# Close-packed ligand bound on growth per cycle

A metal precursor with $n$ equal ligands adsorbs on an oxide or nitride and loses on average $x<n$ of them per metal atom. The bound on the metal uptake takes four lines.

> **(a)** The retained ligands act as discs of diameter $d$ in one layer.
>
> **(b)** Their number per area therefore obeys $\theta\le\sigma$, with $\sigma=\dfrac{2}{\sqrt3\,d^2}$.
>
> **(c)** Each adsorbed metal atom retains $n-x$ ligands on average.
>
> **(d)** Hence $N_M\le\dfrac{\sigma}{n-x}=\dfrac{2}{\sqrt3\,d^2\,(n-x)}$.

The comments below supply the premises and the missing steps.

## Comments on line (a)

**"Per area".** The surface is flat, and every density is a number per area of that plane. The arrangement of ligands repeats with a cell of area $A$, spanned by two independent translations. The cell may be as large as desired and holds $N$ ligands in any arrangement, ordered or not. Thus $\theta=N/A$.

**"Act as discs".** Each retained ligand is replaced by a hard sphere of diameter $d$, and all sphere centres lie at one height above the surface. Two such spheres do not overlap when their centres are at least $d$ apart. Since the heights are equal, this distance lies in the plane. The problem is therefore one of points in a plane with mutual distances of at least $d$, or equivalently of discs of diameter $d$ that may touch but not overlap.

**"In one layer".** Suppose instead that the heights of the centres differ by at most $\delta<d$. By Pythagoras, the in-plane distance of two centres is then at least $\sqrt{d^2-\delta^2}$. Line (b) applies to discs of this smaller diameter and gives
$$\theta\le\frac{2}{\sqrt3\,(d^2-\delta^2)} .$$
The equal-height premise is the case $\delta=0$.

**What else takes up room.** Metal atoms, surface oxygen and unreacted hydroxyl groups do not appear in the premise. If they exclude some positions of the ligands, the permitted arrangements form a subset of those considered here. An upper limit for the full set also holds for the subset.

## Comments on line (b)

**Why not divide by the area of a disc?** Non-overlapping discs cover at most the whole surface, so $\theta\,\pi d^2/4\le1$ and $\theta\le4/(\pi d^2)$. This is true but weaker than line (b), because it leaves no room for the gaps between discs. The ratio of the two limits is
$$\frac{2/(\sqrt3\,d^2)}{4/(\pi d^2)}=\frac{\pi}{2\sqrt3},$$
which equals 0.9069. It is the fraction of the surface covered at the density $\sigma$. The proof of line (b) has to show that the gaps cannot be made smaller on average. It takes four steps.

**Step 1: fill the holes.** If $N=0$, line (b) holds trivially. Let $N\ge1$. If some point of the plane lies at a distance of at least $d$ from every centre, put a further disc there, together with its periodic images. These images do not overlap one another: the images of a disc already present do not overlap, so every non-zero translation of the arrangement has a length of at least $d$.

Repeat this as long as such a point exists. The process ends, because each new disc takes an area $\pi d^2/4$ from a cell of finite area. It can raise $N$ but not lower it, so a limit proved for the filled arrangement holds for the original one. From here on $N$ counts the discs of the filled arrangement, in which every point of the plane lies closer than $d$ to some centre.

**Step 2: cut the plane into triangles.** The centres form a discrete set with two independent periods. For such a set the Delaunay theorem provides a tiling of the plane by polygons whose vertices are the centres. Each polygon is inscribed in a circle that has no centre in its interior. Polygons with more than three vertices are cut into triangles by diagonals, in the same way in all periodic images.

Let $F$ be the number of triangles per cell. The angles of one triangle add up to $\pi$, and the angles that meet at one centre add up to $2\pi$. Counting all angles per cell in both ways gives
$$\pi F=2\pi N\quad\Rightarrow\quad F=2N .$$

**Step 3: no triangle is too thin.** Long, flat triangles could have small areas even though their sides are at least $d$. The filling of step 1 excludes them.

Let $R$ be the radius of the circle through the corners of a triangle. No centre lies inside this circle, so its midpoint has a distance of at least $R$ from every centre. In the filled arrangement every point is closer than $d$ to some centre, and therefore $R<d$.

Let $\alpha\le\beta\le\gamma$ be the angles of the triangle and $a\ge d$ the side opposite $\alpha$. The law of sines, $a=2R\sin\alpha$, gives
$$\sin\alpha=\frac{a}{2R}>\frac{d}{2d}=\frac12 .$$
As the smallest angle, $\alpha$ is at most $\pi/3$, so $\alpha>\pi/6$. From $\beta\ge\alpha$ it follows that
$$\gamma=\pi-\alpha-\beta\le\pi-2\alpha<\frac{2\pi}{3}.$$
As the largest angle, $\gamma$ is at least $\pi/3$. On the interval from $\pi/3$ to $2\pi/3$ the sine is concave and equals $\sqrt3/2$ at both ends, so $\sin\gamma\ge\sqrt3/2$.

The two sides that enclose $\gamma$ have lengths $b\ge d$ and $c\ge d$. The area of the triangle is therefore
$$\frac12\,b\,c\,\sin\gamma\;\ge\;\frac12\,d^2\,\frac{\sqrt3}{2}=\frac{\sqrt3}{4}\,d^2 .$$

**Step 4: add the areas.** The $F=2N$ triangles of one cell fill the area $A$ without overlap:
$$A\ge2N\cdot\frac{\sqrt3}{4}\,d^2=\frac{\sqrt3}{2}\,N d^2
\quad\Rightarrow\quad
\frac NA\le\frac{2}{\sqrt3\,d^2}=\sigma .$$
This is line (b). No order among the ligands was assumed.

**The limit is reached.** Put the centres on the lattice spanned by $(d,0)$ and $(d/2,\sqrt3\,d/2)$. The squared distance between two lattice points is $d^2(i^2+ij+j^2)$ with integers $i,j$ that are not both zero. The bracket is then a positive integer, so no distance is smaller than $d$. The lattice cell contains one centre and has the area
$$\left|\det\begin{pmatrix}d&0\\ d/2&\sqrt3\,d/2\end{pmatrix}\right|=\frac{\sqrt3}{2}\,d^2 ,$$
so its density is $\sigma$. The factor $2/\sqrt3$ thus cannot be lowered for free discs. A square array has the density $1/d^2$, which is smaller than $\sigma$ and so is no upper limit.

**A finite patch.** Let $N$ centres lie in a square of side $L$ with no periodic repetition. Copy the square with a period $L+d$ in both directions. Centres in different copies then differ by at least $d$ in one coordinate, so the copied arrangement is permitted. Line (b) with $A=(L+d)^2$ gives
$$\frac{N}{L^2}\le\sigma\left(1+\frac dL\right)^2 .$$
The correction comes from discs that reach over the edge, and it vanishes as $L/d\to\infty$.

## Comments on line (c)

**What is counted as lost.** A ligand is lost when it leaves the surface in a volatile product. For trimethylaluminium on a hydroxylated oxide, with $\Vert$ marking the surface, the exchange is written
$$x\;\Vert\text{OH}+\text{Al(CH}_3)_3\;\rightarrow\;(\Vert\text{O})_x\text{Al(CH}_3)_{3-x}+x\,\text{CH}_4 .$$
A methyl group that moves from its aluminium atom to a neighbouring surface atom has not left. It still occupies a disc in the layer and counts as retained.

**The balance.** Let $N_M$ be the number of metal atoms per area that the surface has gained when the precursor pulse and its purge are over. Each of these atoms arrived with $n$ ligands. Precursor molecules that do not stay leave with all their ligands. The ligands brought by the metal atoms that stay are either lost or retained:
$$nN_M=xN_M+\theta\quad\Rightarrow\quad\theta=(n-x)N_M .$$
This equation presumes that no ligands were present before the pulse.

**Why $x$ need not be an integer.** Let $N_k$ be the number per area of metal atoms that have kept $k$ ligands, so that $N_M=\sum_kN_k$. The average loss is
$$x=\frac{1}{N_M}\sum_{k=0}^{n}(n-k)N_k=n-\frac{1}{N_M}\sum_{k=0}^{n}kN_k .$$
Multiplication by $N_M$ gives $(n-x)N_M=\sum_kkN_k$, which is the density of retained ligands. The balance thus needs the average $x$ and no further detail of the distribution. If a ligand has moved to a neighbouring surface atom, it is assigned to the metal atom that brought it.

**Ligands left from an earlier cycle.** Suppose that $\theta_0$ old ligands per area are present before the pulse and stay there. They share the layer with the new ones, so line (b) reads $\theta_0+(n-x)N_M\le\sigma$ and
$$N_M\le\frac{\sigma-\theta_0}{n-x}.$$
Old ligands lower the limit, and line (d) is the case $\theta_0=0$.

## Comments on line (d)

**The division.** Lines (b) and (c) together give $(n-x)N_M\le\sigma$. Because $x<n$, the factor $n-x$ is positive, and dividing by it keeps the direction of the inequality:
$$\boxed{\,N_M\le\frac{2}{\sqrt3\,d^2\,(n-x)}\,}$$
For $x=n$ no ligand remains. The inequality before the division then reads $0\le\sigma$ and sets no limit on $N_M$.

**A bound, not a prediction.** Equality requires $\theta=\sigma$. The lattice above shows that free discs can reach this density. The premises do not say where the metal atoms sit or how far a ligand may lie from its metal atom. Attainment is therefore proved for the ligand density and not for the metal uptake.

**A limited number of hydroxyl groups.** At fixed $d$ and $n$ the bound grows with $x$. Suppose that every loss consumes one hydroxyl group and that $\eta$ of these groups per area are available. Then $xN_M\le\eta$. Adding this to $(n-x)N_M\le\sigma$ removes $x$:
$$N_M\le\frac{\sigma+\eta}{n}.$$
Both limits are met together when $\sigma/(n-x)=\eta/x$, that is, at $x=n\eta/(\sigma+\eta)$. For smaller $x$ the ligand limit $\sigma/(n-x)$ is the lower of the two, and for larger $x$ the hydroxyl limit $\eta/x$ is.

**From uptake to growth per cycle.** Let the second reactant remove the retained ligands without adding or removing metal atoms. The metal gain of the full cycle is then $N_M$. If the film grows with a constant number $c_M$ of metal atoms per volume, the thickness gained per cycle is
$$g=\frac{N_M}{c_M}\le\frac{2}{\sqrt3\,d^2\,(n-x)\,c_M}.$$

## Illustration: methyl groups on alumina

Trimethylaluminium has $n=3$. The methyl groups are discs of diameter $d=$ 0.40 nm. The model further uses an assumed average loss $x=$ 1.4 and an assumed aluminium density in the film $c_M=$ 35 nm$^{-3}$.

| Quantity | Formula | Value |
|---|---|---|
| Largest methyl density | $\sigma=2/(\sqrt3\,d^2)$ | 7.22 nm$^{-2}$ |
| Largest aluminium uptake per cycle | $\sigma/(n-x)$ | 4.51 nm$^{-2}$ |
| Hydroxyl groups consumed at this uptake | $x\sigma/(n-x)$ | 6.31 nm$^{-2}$ |
| Largest thickness gain per cycle | $\sigma/[(n-x)c_M]$ | 0.129 nm |

The third row applies the premise of one hydroxyl group per lost methyl group. If fewer hydroxyl groups are available, this model cannot reach the aluminium uptake in the second row at the assumed $x$.

Which of the two limits, ligand or hydroxyl, restricts the aluminium uptake at a given average loss $x$? The plot shows both against $x$ for $n=3$, $d=$ 0.40 nm and a fixed supply of $\eta=$ 6.31 nm$^{-2}$ hydroxyl groups, the value in the third row. The ligand limit is the lower one up to the crossing at $x=$ 1.4 and the hydroxyl limit beyond it, so the uptake allowed by both is largest at the crossing, where it equals 4.51 nm$^{-2}$.

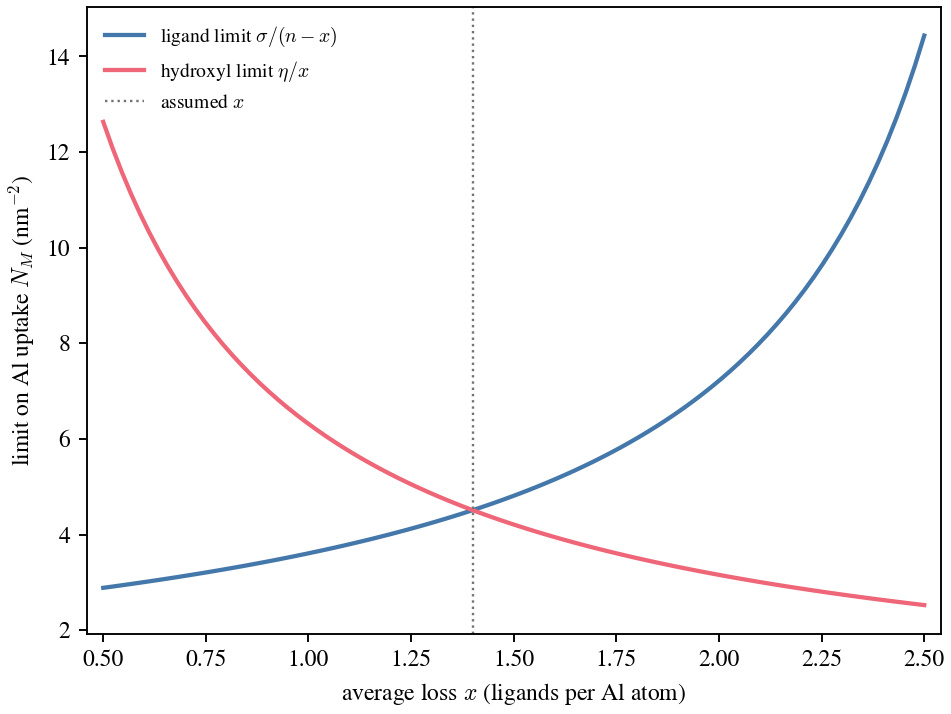

